# Coherent spinodal temperature of an epitaxial alloy

A regular solution with positive interaction energy lowers its free energy by unmixing at low temperature. In a coherent film, unmixing also strains the lattice. The problems below derive the temperature at which the two effects balance, then apply it to a model of GaInP lattice matched to GaAs.

**Conventions**

- The alloy is $\mathrm{A}_x\mathrm{B}_{1-x}\mathrm{C}$ with $0<x<1$. A and B share one sublattice, and C fills the other.
- One mole means one mole of formula units, hence one mole of A/B sites. The interaction $W$ and the volume $V_m$ both refer to this mole.
- $a(x)$ is the relaxed cubic lattice parameter, and $\eta = d\ln a/dx$ is the misfit coefficient.
- $R$ is the gas constant and $T$ the absolute temperature.
- The film is a (001) layer on a thick substrate of lattice parameter $a_s$, which fixes the in-plane lattice parameter of every layer. The top surface is free of stress.
- Composition varies along the growth axis $z$ alone. The coordinate $z$ is the height of a layer in the uniform film, so equal intervals of $z$ hold equal numbers of sites.
- The free energy depends on local composition and strain, without a gradient term.

## Problem 1: The strain-free alloy

The molar free energy of mixing of a regular solution is

$$g(x)=W x(1-x)+RT\left[x\ln x+(1-x)\ln(1-x)\right].$$

Find the change in mean free energy when a uniform alloy of composition $x$ acquires a small modulation $\delta(z)=A\cos kz$. Leave out strain for now. At which temperature does the change switch sign?

**Solution.** Expand $g$ about the mean composition:

$$g(x+\delta)=g(x)+g'(x)\,\delta+\tfrac12 g''(x)\,\delta^2+\dots$$

The modulation conserves the number of A atoms, so $\langle\delta\rangle=0$ over a period and the linear term drops out. With $\langle\delta^2\rangle=A^2/2$, the change to second order in $A$ is

$$\Delta g_{\rm mix}=\frac{A^2}{4}\,g''(x).$$

Two derivatives of $g$ give

$$g''(x)=\frac{RT}{x(1-x)}-2W.$$

The first term comes from the entropy of mixing and favours the uniform alloy. The second favours unmixing if $W>0$. They cancel at the strain-free spinodal temperature

$$T_{\rm chem}=\frac{2x(1-x)W}{R}.$$

For $W>0$ and $T<T_{\rm chem}$, the modulation lowers the free energy.

## Problem 2: The energy of a layer stretched in its plane

A cubic layer has elastic constants $C_{11}$ and $C_{12}$. Its in-plane strains are $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$, and there is no shear. Find its elastic energy per volume in linear elasticity.

**Solution.** Force balance in the planar stack reads $d\sigma_{zz}/dz=0$. Since $\sigma_{zz}=0$ at the free surface, it vanishes in every layer. The energy density is

$$u=\tfrac12 C_{11}\left(2\varepsilon^2+\varepsilon_{zz}^2\right)+C_{12}\left(\varepsilon^2+2\varepsilon\,\varepsilon_{zz}\right).$$

The condition $\sigma_{zz}=\partial u/\partial\varepsilon_{zz}=0$ gives

$$\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\varepsilon.$$

Inserting this strain yields

$$u=Y\varepsilon^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

Here $Y$ is the biaxial modulus for the (001) plane: the in-plane stress is $\sigma_{xx}=\sigma_{yy}=Y\varepsilon$. The energy has no factor $\tfrac12$ because two equal in-plane stresses do work, each contributing $\tfrac12Y\varepsilon^2$.

## Problem 3: The elastic cost of a coherent modulation

Let the uniform film be lattice matched, $a(x)=a_s$. Find the elastic energy per mole caused by the modulation of Problem 1, to second order in $A$.

**Solution.** To first order in $\delta$, a layer of composition $x+\delta$ has the relaxed lattice parameter $a_s(1+\eta\delta)$. The substrate holds it at $a_s$, so its in-plane strain is

$$\varepsilon=\frac{a_s-a_s(1+\eta\delta)}{a_s(1+\eta\delta)}=-\eta\delta+O(\delta^2).$$

Problem 2 then gives the energy per mole of the layer:

$$V_mY\varepsilon^2=\eta^2YV_m\,\delta^2+O(\delta^3).$$

Changes of $Y$ and $V_m$ with composition enter at third order, because the strain energy already contains $\delta^2$. Averaging over a period gives

$$\Delta g_{\rm el}=\frac{A^2}{2}\,\eta^2YV_m.$$

The cost is the same for either sign of $\eta$. It does not depend on the wavelength, because each layer is strained relative to the same substrate lattice.

## Problem 4: The coherent spinodal

Combine the two contributions and find the condition for instability against a small coherent modulation.

**Solution.** The total change is

$$\Delta g=\frac{A^2}{4}\left[\frac{RT}{x(1-x)}-2W+2\eta^2YV_m\right].$$

Taking out the factor $R/[x(1-x)]$ gives

$$\Delta g=\frac{RA^2}{4x(1-x)}\,(T-T_s),$$

with

$$\boxed{T_s=\frac{2x(1-x)\left(W-\eta^2YV_m\right)}{R}}$$

The prefactor is positive, so the sign of $T-T_s$ decides. There are two cases:

- **$W>\eta^2YV_m$.** Then $T_s>0$, and the uniform film is unstable for $0<T<T_s$.
- **$W\le\eta^2YV_m$.** Then $T_s\le0$, and $\Delta g>0$ at every $T>0$. The film has no coherent spinodal at a positive temperature.

In the second case, a negative $T_s$ is the zero of a linear function and not a temperature the film can reach.

## Problem 5: Misfit threshold and imperfect lattice matching

(a) For $W>0$, find the misfit coefficient at which the coherent spinodal reaches absolute zero.

(b) Suppose that the uniform film is not lattice matched. Take $\eta$, $Y$ and $V_m$ as constants and the strain as linear in composition, $\varepsilon=\eta(x_s-x)$, where $x_s$ is the matched composition. Does the formula for $T_s$ change?

**Solution.** (a) Setting $T_s=0$ gives

$$\eta_c=\sqrt{\frac{W}{YV_m}},\qquad T_s=T_{\rm chem}\left(1-\frac{\eta^2}{\eta_c^2}\right).$$

An instability at positive temperature requires $|\eta|<\eta_c$.

(b) Let the uniform film have strain $f=\eta(x_s-x)$. The modulation changes the local strain to $f-\eta A\cos kz$, and the mean square becomes

$$\left\langle(f-\eta A\cos kz)^2\right\rangle=f^2+\frac{\eta^2A^2}{2}.$$

The term $f^2$ is already present in the uniform film. The excess is the same as in Problem 3, so the formula for $T_s$ is unchanged under these premises. The mean mismatch adds elastic energy without changing the curvature of the free energy with respect to composition.

## Problem 6: A model of GaInP lattice matched to GaAs

For $\mathrm{Ga}_x\mathrm{In}_{1-x}\mathrm{P}$ on GaAs, A is Ga, B is In and C is P. The model uses the following assumed parameters, so its results belong to the model and are not measured properties of the materials.

| Quantity | Assumed value |
|---|---|
| Lattice parameter of the AC end member, $a_A$ | 5.45 Å |
| Lattice parameter of the BC end member, $a_B$ | 5.87 Å |
| Lattice parameter of the substrate, $a_s$ | 5.65 Å |
| Elastic constant of the film, $C_{11}$ | 120 GPa |
| Elastic constant of the film, $C_{12}$ | 60 GPa |
| Interaction, $W$ | 14 kJ/mol |

The relaxed lattice parameter follows Vegard's law, $a(x)=a_B+(a_A-a_B)x$. The cubic cell contains four formula units. The growth temperature is 750 K.

(a) Find the matched composition, the misfit coefficient and the elastic term.

(b) Is the film unstable at the growth temperature, without and with coherency strain?

(c) Check the answer with a modulation of amplitude $A=$ 0.05.

(d) Halve $\eta$ while keeping $x$, $W$, $Y$ and $V_m$ fixed. What is the new coherent spinodal temperature?

**Solution.** (a) The condition $a(x)=a_s$ gives

$$x=\frac{a_B-a_s}{a_B-a_A},\qquad \eta=\frac{a_A-a_B}{a_s},\qquad V_m=\frac{N_Aa_s^3}{4}.$$

The values are $x=$ 0.524, $\eta=$ −0.0743 and $V_m=$ 27.2 cm³/mol. The elastic constants give $Y=$ 120 GPa. The elastic term is therefore $\eta^2YV_m=$ 18.0 kJ/mol, which exceeds $W$.

(b) Without strain, the spinodal temperature is $T_{\rm chem}=$ 840 K. The growth temperature lies below it, so the strain-free alloy would be unstable.

With coherency strain, the formula returns $T_s=$ −240 K. This is the second case of Problem 4: the lattice-matched model film is stable against small coherent modulations along the growth axis at every positive temperature. The threshold of Problem 5 agrees, since $|\eta|$ exceeds $\eta_c=$ 0.0655.

The plot below shows $T_s$ against $|\eta|$, with $x=$ 0.524, $W=$ 14 kJ/mol, $Y=$ 120 GPa and $V_m=$ 27.2 cm³/mol held fixed. The curve starts at $T_{\rm chem}$ for $\eta=0$, falls below the growth temperature and reaches absolute zero at $\eta_c$. At the misfit of the model it is already negative, where it no longer stands for a temperature the film can reach.

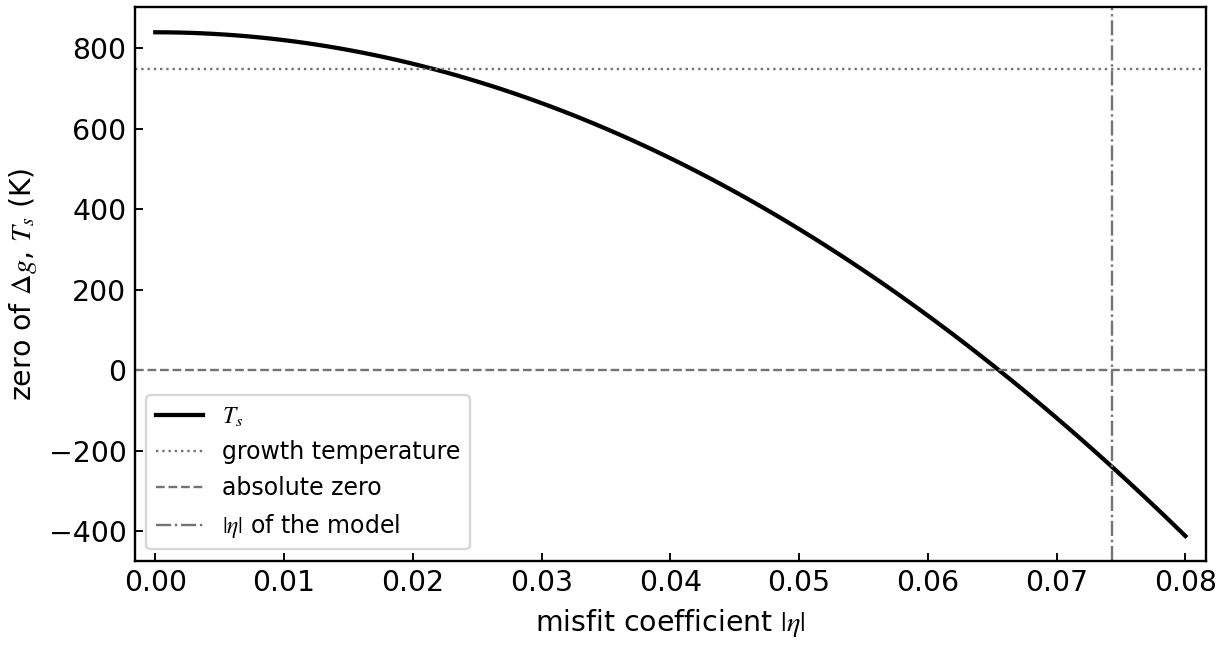

(c) The table compares the second-order formulas with direct averages over one period. The direct averages use the full logarithms in $g$ and the full ratio for the strain, with $Y$ and $V_m$ held constant.

| Free energy change | Second order (J/mol) | Direct average (J/mol) |
|---|---|---|
| Mixing alone | −1.87 | −1.86 |
| Mixing and strain | 20.6 | 20.7 |

Mixing alone lowers the free energy. Adding the strain energy reverses the sign, so the coherent modulation costs free energy at the growth temperature.

(d) Halving $\eta$ divides the elastic term by four. The threshold formula becomes

$$T_s=T_{\rm chem}\left(1-\frac{\eta^2}{4\eta_c^2}\right),$$

where $\eta$ is the original coefficient. The result is 570 K. This variant has a coherent instability at positive temperature, but it remains stable at the stated growth temperature.